# Range of the strong-coupling formula for $T_c$

**Exercise.** In isotropic Eliashberg theory with a constant electronic density of states and no Coulomb repulsion ($\mu^*=0$), strong coupling leads to

$$T_c=0.1827\,\sqrt{\lambda\langle\omega^2\rangle}\qquad(\hbar=k_B=1).$$

Averages are weighted by each frequency's share of the coupling $\lambda$, and $r=\langle\omega^4\rangle/\langle\omega^2\rangle^2$. The figure compares the formula with numerical solutions for three model spectra.

1. From what $\lambda$ is the formula within 5% for a spectrum with $r=1.5$, which isn't drawn?
2. From what $\lambda$ is it within 2% for the two-mode spectrum?

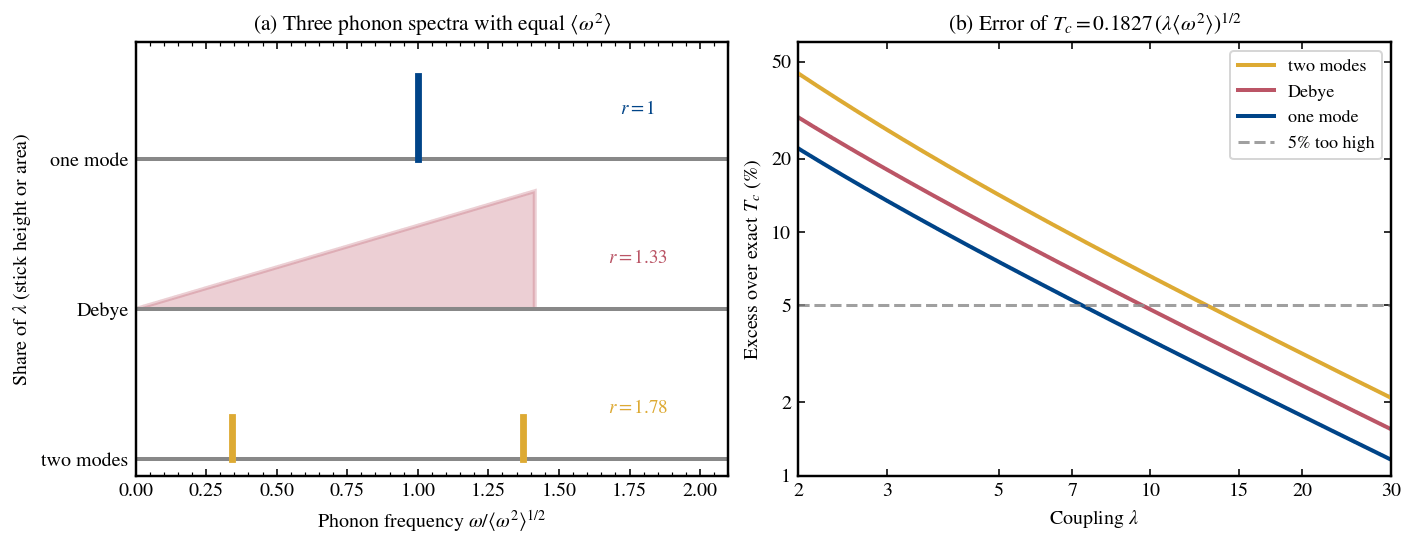

**Solution.**

*1.* In panel (b), follow the dashed line to its crossings. The one-mode curve meets it at $\lambda\approx7.3$, the two-mode curve at $\lambda\approx13$. Dividing by the $r$ values in panel (a) gives

$$\frac{7.3}{1}=7.3,\qquad \frac{13}{1.78}=7.3 .$$

The Debye crossing, divided by its own $r$, gives the same quotient within reading accuracy. The threshold is therefore $\lambda_{5\%}\approx7.3\,r$, and for $r=1.5$

$$\lambda_{5\%}\approx7.3\times1.5\approx11 .$$

The reason is that, at large $\lambda$, $2\pi T_c$ exceeds the phonon frequencies. Expanding the pairing kernel in $\omega/2\pi T_c$ leaves $\lambda\langle\omega^2\rangle$ in the leading term. The fourth moment enters next, and makes the formula too high by a fraction $0.343\,r/\lambda$. This term alone would put the 5% threshold at $6.9\,r$; higher orders move it up slightly.

*2.* The two-mode curve leaves the frame before reaching 2%, so use the one-mode curve, which reaches 2% at $\lambda\approx17.5$. Scaling by $r$,

$$\lambda_{2\%}\approx17.5\times1.78\approx31 ,$$

just beyond the right edge.

**Working range.** For these spectra, use the formula above $\lambda\approx7.3\,r$ for 5% accuracy and above $\lambda\approx17.5\,r$ for 2%. Two spectra with equal $\lambda$ and equal $\langle\omega^2\rangle$ can thus fall on opposite sides of the limit.